\section{Midband loss of an acoustic L-section}

An acoustic L-section consists of one resonator in series with the signal path and one resonator from the path to ground. Let both resonators have the motional quality factor $Q$ and the capacitance ratio $r=C_m/C_0$, and let their static capacitances be $C_{0s}$ (series arm) and $C_{0p}$ (shunt arm). For $r\ll 1$ and small loss, the lowest midband loss that a choice of termination can give is
\begin{equation}
L_{\min}\simeq\frac{20}{\ln 10}\,\frac{1}{rQ}\sqrt{\frac{C_{0p}}{C_{0s}}}\ \text{dB},
\label{eq:result}
\end{equation}
where $20/\ln 10=$ 8.69. The derivation below also gives the termination that reaches this minimum, and the price in loss of a large ratio $C_{0p}/C_{0s}$.

\section{Premises and conventions}

Time dependence is $e^{j\omega t}$. Each resonator is a static capacitance $C_0$ in parallel with a motional branch, which is a series connection of $R_m$, $L_m$ and $C_m$. All dissipation sits in $R_m$. The series resonance of the branch and its quality factor are
\begin{equation}
\omega_s=\frac{1}{\sqrt{L_mC_m}},\qquad Q=\frac{1}{\omega_s C_m R_m}.
\label{eq:defs}
\end{equation}

Without loss, the admittance of the resonator vanishes where the inductive reactance of the branch cancels that of $C_0$:
\begin{equation}
\omega L_m-\frac{1}{\omega C_m}=\frac{1}{\omega C_0}.
\label{eq:anti}
\end{equation}
Multiplying by $\omega C_m$ gives $\omega^2/\omega_s^2-1=r$, so this antiresonance lies at
\begin{equation}
\omega_a=\omega_s\sqrt{1+r}.
\label{eq:wa}
\end{equation}

The two arms are tuned against each other. The series arm has its series resonance at $\omega_0$, and the shunt arm has its antiresonance at the same $\omega_0$. In the lossless circuit the shunt arm then shorts the path at $\omega_0/\sqrt{1+r}$, and the series arm opens it at $\omega_0\sqrt{1+r}$. The frequency $\omega_0$ is the geometric mean of these two transmission zeros, and it is called midband here.

Three abbreviations shorten the algebra:
\begin{equation}
\kappa=\frac{C_{0p}}{C_{0s}},\qquad \delta_s=\frac{1}{rQ},\qquad \delta_p=\frac{\sqrt{1+r}}{rQ}.
\label{eq:abbr}
\end{equation}

\section{The two arms at midband}

\subsection{Series arm}

At $\omega_0=\omega_s$ the reactances of $L_m$ and $C_m$ cancel, and the motional branch reduces to its resistance. With $C_m=rC_{0s}$, equation \eqref{eq:defs} gives
\begin{equation}
R_s=\frac{1}{\omega_0 rC_{0s}Q}=\frac{\delta_s}{\omega_0C_{0s}}.
\label{eq:Rs}
\end{equation}
The static capacitance lies in parallel, so the impedance of the arm is
\begin{equation}
Z=\frac{1}{1/R_s+j\omega_0C_{0s}}=\frac{R_s}{1+j\delta_s}.
\label{eq:Z}
\end{equation}

\subsection{Shunt arm}

At $\omega_0=\omega_a$ the branch has the impedance $R_m+jX$, and \eqref{eq:anti} gives $X=1/(\omega_0C_{0p})$. The admittance of the arm is
\begin{equation}
Y=\frac{j}{X}+\frac{1}{R_m+jX}
=\frac{jR_m}{X(R_m+jX)}
=\frac{R_m/X^2}{1-jR_m/X}.
\label{eq:Y1}
\end{equation}
The series resonance of this arm is at $\omega_0/\sqrt{1+r}$, so \eqref{eq:defs} gives $R_m=\sqrt{1+r}/(\omega_0rC_{0p}Q)$. Hence $R_m/X=\delta_p$ and
\begin{equation}
Y=\frac{G_p}{1-j\delta_p},\qquad G_p=\omega_0C_{0p}\,\delta_p.
\label{eq:Y}
\end{equation}

For $rQ\gg1$ both $\delta_s$ and $\delta_p$ are small against 1. To leading order the series arm is then the resistance $R_s$ and the shunt arm the conductance $G_p$. A larger series capacitor lowers $R_s$, and a larger shunt capacitor raises $G_p$.

\section{Loss between equal resistances}

A source with voltage $V_S$ and internal resistance $R_0$ drives the series arm. The load $R_0$ lies across the shunt arm and carries the voltage $V_L$. The current through the series arm is $V_L(Y+1/R_0)$, so Kirchhoff's voltage law reads
\begin{equation}
V_S=V_L+(R_0+Z)\left(Y+\frac{1}{R_0}\right)V_L .
\end{equation}
With the source connected directly to the load, the load voltage would be $V_S/2$. The insertion loss compares these two cases. It equals $20\log_{10}|1/S_{21}|$ with
\begin{equation}
\frac{1}{S_{21}}=\frac{V_S}{2V_L}=1+\frac12\left(\frac{Z}{R_0}+YR_0+ZY\right).
\label{eq:S21}
\end{equation}

\section{Optimum termination}

Insert $Z=R_s$ and $Y=G_p$ into \eqref{eq:S21}. The product $R_sG_p$ does not depend on $R_0$, so the termination enters through the first two terms in the bracket. The inequality between arithmetic and geometric mean bounds their sum:
\begin{equation}
\frac{R_s}{R_0}+G_pR_0\ \ge\ 2\sqrt{R_sG_p}\equiv 2x .
\label{eq:amgm}
\end{equation}
Equality holds when the two terms are equal, which fixes the termination. From \eqref{eq:Rs} and \eqref{eq:Y},
\begin{equation}
R_{\mathrm{opt}}=\sqrt{\frac{R_s}{G_p}}=\frac{(1+r)^{-1/4}}{\omega_0\sqrt{C_{0s}C_{0p}}}.
\label{eq:Ropt}
\end{equation}
The quality factor has cancelled. For $r\ll1$ the optimum termination is the reactance of the geometric mean of the two static capacitances at $\omega_0$.

The same two equations give the loss parameter
\begin{equation}
x=\sqrt{R_sG_p}=\sqrt{\kappa\,\delta_s\delta_p}=(1+r)^{1/4}\,\frac{\sqrt{\kappa}}{rQ},
\label{eq:x}
\end{equation}
and at the optimum
\begin{equation}
\frac{1}{S_{21}}=1+x+\frac{x^2}{2}.
\label{eq:min}
\end{equation}

\subsection{Small loss}

The right-hand side of \eqref{eq:min} is the exponential series of $e^x$ up to second order. Its logarithm therefore has no quadratic term:
\begin{equation}
\ln\left(1+x+\frac{x^2}{2}\right)=x-\frac{x^3}{6}+O(x^4).
\label{eq:log}
\end{equation}
Conversion from nepers to decibels multiplies by $20/\ln10$. With $(1+r)^{1/4}\to1$ for $r\ll1$, the leading term is \eqref{eq:result}.

The premise $rQ\gg1$ need not be checked separately when the shunt capacitor is the larger one. By \eqref{eq:abbr} and \eqref{eq:x}, $\delta_s\le\delta_p\le x$ whenever $\kappa\ge\sqrt{1+r}$. In that case $x\ll1$ already makes both arms resistive at midband.

\subsection{Where the power goes}

Let $P_L$ be the load power. The shunt arm dissipates $G_pR_0P_L$. The series current exceeds the load current by the factor $1+G_pR_0$, so the series arm dissipates $(R_s/R_0)(1+G_pR_0)^2P_L$. At $R_0=R_{\mathrm{opt}}$ both amounts equal $xP_L$ to first order. The optimum termination thus splits the loss equally between the arms.

For a termination $R_0=mR_{\mathrm{opt}}$ the sum in \eqref{eq:amgm} becomes $x(m+1/m)$, and the first-order loss grows by the factor $(m+1/m)/2$. A termination off by a factor of 2 in either direction raises the loss by one quarter.

\section{Unequal terminations}

One may ask whether a different resistance at each port does better. Let the source have resistance $aR_{\mathrm{opt}}$ and the load $bR_{\mathrm{opt}}$, and compare the load power with the available power $P_A=|V_S|^2/(4aR_{\mathrm{opt}})$. The voltage law with these resistances gives
\begin{equation}
\sqrt{\frac{P_A}{P_L}}=\frac12\left[(1+x^2)\sqrt{\frac{b}{a}}+\sqrt{\frac{a}{b}}+x\left(\sqrt{ab}+\frac{1}{\sqrt{ab}}\right)\right].
\label{eq:unequal}
\end{equation}
The ratio $a/b$ and the product $ab$ can be chosen independently. The first two terms have the minimum $2\sqrt{1+x^2}$ at $a/b=1+x^2$, and the last bracket has the minimum 2 at $ab=1$. Therefore
\begin{equation}
\sqrt{\frac{P_A}{P_L}}\Bigg|_{\min}=x+\sqrt{1+x^2}=e^{\operatorname{arsinh}x},
\label{eq:arsinh}
\end{equation}
and $\operatorname{arsinh}x=x-x^3/6+O(x^5)$. This agrees with \eqref{eq:log} through third order. The freedom to choose two different resistances leaves \eqref{eq:result} unchanged.

\section{Several sections in cascade}

Scale all impedances by $R_{\mathrm{opt}}$. The chain matrix of one section, which maps output voltage and current to input voltage and current, is
\begin{equation}
M=\begin{pmatrix}1+x^2 & x\\ x & 1\end{pmatrix}
=\mathbf 1+x\begin{pmatrix}0&1\\1&0\end{pmatrix}+O(x^2).
\end{equation}
Turning the section around exchanges the diagonal elements, which changes $M$ in second order. A cascade of $N$ sections with equal $x$ and equal $R_{\mathrm{opt}}$, in any orientation, has the product matrix
\begin{equation}
M_N=\mathbf 1+Nx\begin{pmatrix}0&1\\1&0\end{pmatrix}+O(x^2).
\end{equation}
Between terminations $R_{\mathrm{opt}}$, $1/S_{21}$ is half the sum of the four elements, hence $1+Nx+O(x^2)$. The first-order losses add, so \eqref{eq:result} is a loss per L-section when $Nx\ll1$.

\section{What a large capacitance ratio buys}

Away from the resonances the arms act as capacitors. The admittance of the motional branch, divided by that of $C_0$, is
\begin{equation}
\frac{r}{1-\omega^2/\omega_s^2+j\omega/(\omega_sQ)},
\end{equation}
and its magnitude is at most $r/|1-\omega^2/\omega_s^2|$. Where this bound is small against 1 for both arms, $Z=1/(j\omega C_{0s})$ and $Y=j\omega C_{0p}$. With $R_0=1/(\omega_0\sqrt{C_{0s}C_{0p}})$, which is \eqref{eq:Ropt} for $r\ll1$, equation \eqref{eq:S21} becomes
\begin{equation}
\frac{1}{S_{21}}=1+\frac{\kappa}{2}+\frac{j\sqrt\kappa}{2}\left(\frac{\omega}{\omega_0}-\frac{\omega_0}{\omega}\right).
\label{eq:stop}
\end{equation}
The magnitude is at least $1+\kappa/2$. In this capacitive range the section therefore rejects by at least
\begin{equation}
A_{\mathrm{floor}}=20\log_{10}\left(1+\frac{\kappa}{2}\right)\ \text{dB}.
\label{eq:floor}
\end{equation}

The rejection floor and the midband loss both rise with $\kappa$. Raising $\kappa$ fourfold doubles the loss \eqref{eq:result}. It multiplies $1+\kappa/2$ by $(1+2\kappa)/(1+\kappa/2)$, which is below 4, so the floor gains less than 12.0 dB. At fixed $\kappa$, the loss can be lowered through the product $rQ$.

\section{Illustration: an AlN section built for rejection}

Consider a model L-section with AlN films, a midband frequency of 2 GHz, terminations of 50 $\Omega$ and a capacitance ratio $\kappa=$ 9. The motional parameters of both arms are assumed: $r=$ 0.05 and $Q=$ 1500. The losses below are thus results of the model.

\paragraph{Loss.} The product is $rQ=$ 75, and \eqref{eq:result} gives
\begin{equation*}
L_{\min}\simeq\frac{20}{\ln10}\,\frac{\sqrt{\kappa}}{rQ}\ \text{dB},
\end{equation*}
which is 0.347 dB. Three such sections in cascade lose 1.04 dB to first order. With equal capacitors, $\kappa=1$, one section with the same $r$ and $Q$ would lose 0.116 dB.

\paragraph{Check against the full circuit.} Keeping every element of both resonators and minimising the loss numerically over the common termination gives 0.352 dB, at a termination of 49.4 $\Omega$. The factor $(1+r)^{1/4}=$ 1.012 in \eqref{eq:x}, which the small-$r$ formula sets to 1, accounts for the difference to within one part in a thousand of the loss.

\paragraph{Rejection.} The floor \eqref{eq:floor} is 14.8 dB, against 3.52 dB for $\kappa=1$. At 3 GHz the full circuit between 50 $\Omega$ terminations rejects by 15.0 dB, and \eqref{eq:stop} gives 15.0 dB.

\paragraph{Capacitors and areas.} The termination fixes the geometric mean of the capacitances, and $\kappa$ fixes their ratio:
\begin{equation*}
C_{0s}=\frac{1}{\omega_0R_0\sqrt\kappa},\qquad C_{0p}=\kappa\,C_{0s}.
\end{equation*}
This gives $C_{0s}=$ 0.531 pF and $C_{0p}=$ 4.77 pF. For the electrode areas, take parallel plates without fringing fields, the $c$ axis normal to the electrodes and an assumed film thickness of 2500 nm in both arms. The static dielectric constant of AlN along $c$ is 9.21 (compiled value, Feneberg 2013), and the model uses it as the permittivity that sets $C_0$. From $C_0=\varepsilon_r\varepsilon_0A/d$, a square series electrode has a side of 128 $\mu$m and a square shunt electrode a side of 383 $\mu$m.

With these assumed parameters, the step from $\kappa=1$ to $\kappa=$ 9 raises the rejection floor by 11.3 dB and costs 0.232 dB of midband loss per section.

The midband loss \eqref{eq:result} is compared for the assumed $Q=$ 1500, half that value and twice that value, as a function of the rejection floor \eqref{eq:floor}; $r=$ 0.05 is held fixed and $\kappa$ varies along each curve. The loss rises with the floor on every curve, and doubling $Q$ halves it at any given floor. The vertical lines mark the floors for $\kappa=1$ and $\kappa=$ 9.

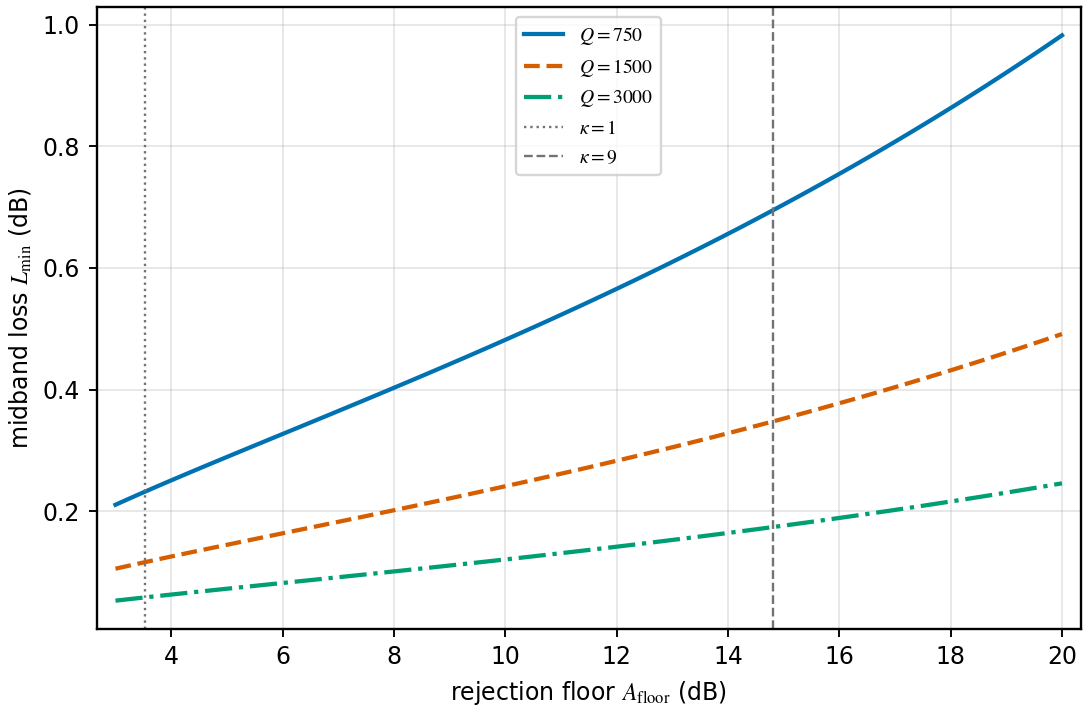

